FORMAL AND LOCAL CHARGE OF A GAP STATE: REDUCED U AND COLLAPSE TO THE BAND EDGE

1. Premises and conventions

Energies are measured from the valence band top. The gap runs from 0 to E_g. Charge is counted in electrons, and the temperature is zero.

(a) The impurity has M equivalent spin-orbitals d. Each couples to its own copy of the host, whose levels ε_k lie at or below 0 (filled) or at or above E_g (empty). The coupling elements are V_k. Different copies are not coupled.

(b) Each pair of electrons in different d spin-orbitals costs the repulsion U₀ > 0.

(c) The Hartree-Fock state is symmetric: all M copies have the same density matrix. Besides the filled valence states there are N electrons in the M gap states, N/M in each, with 0 ≤ N ≤ M. Fractional N serves as a continuous parameter.

(d) The host is taken to the limit of dense levels. The hybridisation function Δ(ε) = Σ_k |V_k|² δ(ε − ε_k) is then continuous, and just below the valence band top Δ(ε) ≈ C √(−ε) with C > 0. The conduction band bottom has the same form with its own constant.

N is the formal count: one more electron in the gap states lowers the formal charge by one. The local charge is n_d, the total occupation of the d spin-orbitals.

2. Mean field

Each d spin-orbital holds n_d/M electrons. Uncoupled copies have no density-matrix element between them, so no exchange term arises between different d spin-orbitals. The M(M − 1)/2 pairs cost

U₀ · M(M − 1)/2 · (n_d/M)² = U n_d²/2, with U = U₀ (M − 1)/M.

The factor (M − 1)/M removes self-interaction. Varying the energy with respect to the density matrix gives each copy a one-electron Hamiltonian with the d level

E_d = ε₀ + U n_d, (1)

where ε₀ is the bare level.

3. The gap state and its impurity weight

Let an eigenstate of energy E have amplitudes c_d and c_k. The host rows of the Schrödinger equation give c_k = V_k c_d/(E − ε_k). Inserted in the d row, this gives

E = E_d + Σ(E), Σ(E) = Σ_k |V_k|²/(E − ε_k). (2)

Normalisation reads |c_d|² [1 + Σ_k |V_k|²/(E − ε_k)²] = 1. The sum in brackets is −dΣ/dE, so the solution ε_g in the gap has the impurity weight

Z = |c_d|² = 1/(1 − Σ′(ε_g)), 0 < Z < 1. (3)

Since Σ′ < 0 in the gap, E − Σ(E) increases there, and (2) has at most one solution in the gap. Differentiating (2) with respect to E_d gives

dε_g/dE_d = Z. (4)

4. Response of the local charge

Let n_v(E_d) be the d weight of the filled valence states of one copy. Then

n_d = n(E_d, N) = M n_v(E_d) + N Z(E_d). (5)

Define χ = −∂n/∂E_d at fixed N.

Claim: χ ≥ 0. Take a finite host with K valence levels per copy. Let B₀ be the sum of the lowest K eigenvalues and B₁ that of the lowest K + 1. Each is the minimum, over Slater determinants, of an expectation value linear in E_d. A minimum of linear functions is concave, so B₀ and B₁ are concave in E_d. The sum of occupied eigenvalues is

B(E_d, N) = (M − N) B₀ + N B₁, (6)

which is concave because both coefficients are non-negative. By the Hellmann-Feynman theorem ∂B/∂E_d = n. Hence n does not increase with E_d, and the dense-level limit preserves this.

5. Self-regulation

Add dN formal electrons. By (5) and (1),

dn_d = Z dN − χ dE_d, dE_d = U dn_d.

Elimination of dE_d gives

dn_d/dN = Z/(1 + Uχ). (7)

Two reductions act. Only the part Z of the added electron sits on d. The rise of E_d then lowers the total d weight of the occupied states, which divides the change by 1 + Uχ. The rest of the electron, 1 − dn_d/dN, resides in host orbitals.

The gap level moves by dε_g = Z dE_d = Z U dn_d, so

U_eff = dε_g/dN = Z² U/(1 + Uχ). (8)

One factor Z measures how much charge reaches d, the other how strongly the level follows E_d. Since χ ≥ 0, U_eff ≤ Z² U.

6. Connection with charge transition levels

The sum B counts the repulsion twice, so the total energy is E(N) = B(E_d, N) − U n_d²/2. With ∂B/∂N = B₁ − B₀ = ε_g,

dE/dN = ε_g + n_d dE_d/dN − U n_d dn_d/dN = ε_g, (9)

because dE_d = U dn_d. The formation energies of N and N + 1 cross at the Fermi energy

ε(N+1/N) = E(N+1) − E(N) = ∫ ε_g(N′) dN′, N′ from N to N + 1. (10)

The spacing of successive transition levels is the second difference of E, which by Taylor's theorem with integral remainder is

ε(N+1/N) − ε(N/N−1) = ∫ (1 − |t|) U_eff(N + t) dt, t from −1 to 1. (11)

The weight 1 − |t| integrates to 1. The spacing is therefore an average of U_eff, not of U.

7. The pole reaches the band edge

Premise (d) fixes the leading behaviour of Σ′ as E → 0 from above. With t = −ε and then t = E u²,

−Σ′(E) ≈ C ∫ √t/(E + t)² dt = (C/√E) ∫ 2u²/(1 + u²)² du = πC/(2√E), (12)

both integrals running from 0 to ∞. The parts of the bands away from the edge add a bounded amount. So −Σ′ diverges, and

Z ≈ 2√ε_g/(πC) → 0. (13)

Σ(0) itself is finite, because √t/t is integrable at t = 0. The pole thus reaches the edge at the finite d level E_v* = −Σ(0). Integrating dE_d = dε_g/Z with (13) gives E_d − E_v* ≈ πC √ε_g, or

ε_g ≈ (E_d − E_v*)²/(πC)². (14)

The level meets the edge with zero slope. By (7) and (8), dn_d/dN ≤ Z → 0 and U_eff ≤ Z² U → 0.

8. Beyond the edge: a host-like state

Let E_d ≤ E_v*. In a finite host, Σ(E) runs from +∞ just above the highest valence level to −∞ just below the lowest conduction level. Equation (2) then has one solution between them for every E_d. Fix any δ in the gap. For dense levels

δ − E_d − Σ(δ) > −E_d − Σ(0) = E_v* − E_d ≥ 0,

so the solution lies below δ. As δ is arbitrary, the solution tends to the valence band top: the level is locked there.

Its weight vanishes too. For E < δ the valence part of −Σ′(E) exceeds its value at δ, which tends to ∫ Δ(ε)/(δ − ε)² dε over the valence band. By (12) this grows without bound as δ → 0, so Z → 0. The state is a host state perturbed by the impurity, with vanishing d weight.

With Z = 0, (5) gives n_d = M n_v(E_d), independent of N. An E_d that solves (1) for one N then solves it for every N from 0 to M. No other solution exists, because E_d − ε₀ − U n(E_d, N) increases strictly with E_d. Hence all formal charge states lock together, and by (10) all their transition levels lie at the edge. Conversely, if ε_g lies inside the gap for one N, it does so for every N. Reversing the energy axis gives the same results at the conduction band edge.

9. Numerical illustration: a model 3d interstitial in Si

The gap is E_g = 1.12 eV (300 K, compiled value listed by Wing 2021). All other parameters are assumed and define a model: M = 10 equivalent d spin-orbitals, N = 5, U₀ = 5 eV, and two semi-elliptic bands of half-width D = 5 eV, each coupled with total strength V = 2 eV. Equation (1) then has U = 4.50 eV.

With g = 2V²/D², the valence band has

Δ(ε) = (g/π) √(−ε(ε + 2D)), −2D ≤ ε ≤ 0,

which satisfies premise (d) with C = (g/π)√(2D). The conduction band is its mirror image about midgap. In the gap, with S(E) = g [E + D − √(E(E + 2D))],

Σ(E) = S(E) − S(E_g − E).

For each chosen ε_g, (2) gives E_d = ε_g − Σ(ε_g), and (3) gives Z. In the valence band Σ(ε + i0) = R(ε) − iπΔ(ε), with R(ε) = g(ε + D) − S(E_g − ε). The d spectral density is −1/π times the imaginary part of 1/(ε − E_d − Σ). With a = ε − E_d − R(ε),

n_v = ∫ Δ/(a² + π²Δ²) dε,
χ_v = −dn_v/dE_d = −∫ 2aΔ/(a² + π²Δ²)² dε,

both over the valence band. The substitution ε = −D + D cos θ makes the integrands smooth. From (3) and (4), dZ/dE_d = Z³ Σ″(ε_g), so

χ = M χ_v − N Z³ Σ″(ε_g).

The bare level follows from (1) as ε₀ = E_d − U n_d. Three positions of the gap level at the same N give:

Midgap, ε_g = 0.560 eV:
Z = 0.548; 1 + Uχ = 7.11; dn_d/dN = 0.0771; U_eff = 0.190 eV.

Nearer the edge, ε_g = 0.1 eV (ε₀ lowered by 8.25 eV from its midgap value):
Z = 0.391; 1 + Uχ = 14.1; dn_d/dN = 0.0278; U_eff = 0.0488 eV.

Close to the edge, ε_g = 0.01 eV (ε₀ lowered by 14.3 eV from its midgap value):
Z = 0.167; 1 + Uχ = 29.8; dn_d/dN = 0.00561; U_eff = 0.00422 eV.

At midgap one formal electron thus changes the local charge at the rate of 0.0771 electrons, and U = 4.50 eV is reduced to U_eff = 0.190 eV. By section 8, ε_g lies inside the gap for all 11 integer values of N at this ε₀. Lowering ε₀ drives Z and U_eff down together as the model level approaches the valence band edge.

U_eff falls steeply towards both band edges. The figure shows it against the position of the gap level, together with the bound Z² U and the unreduced U, at fixed N = 5, M = 10, U₀ = 5 eV, D = 5 eV and V = 2 eV, with ε₀ adjusted to place the level. The distance from U down to Z² U is the reduction by the impurity weight, and the further distance down to U_eff is the reduction by 1 + Uχ.

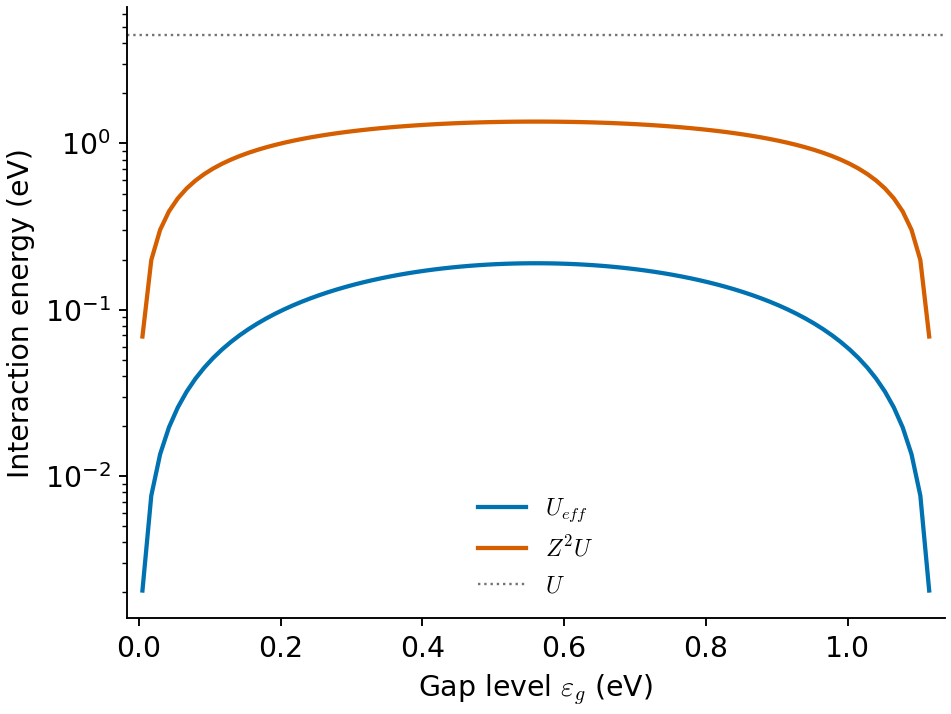

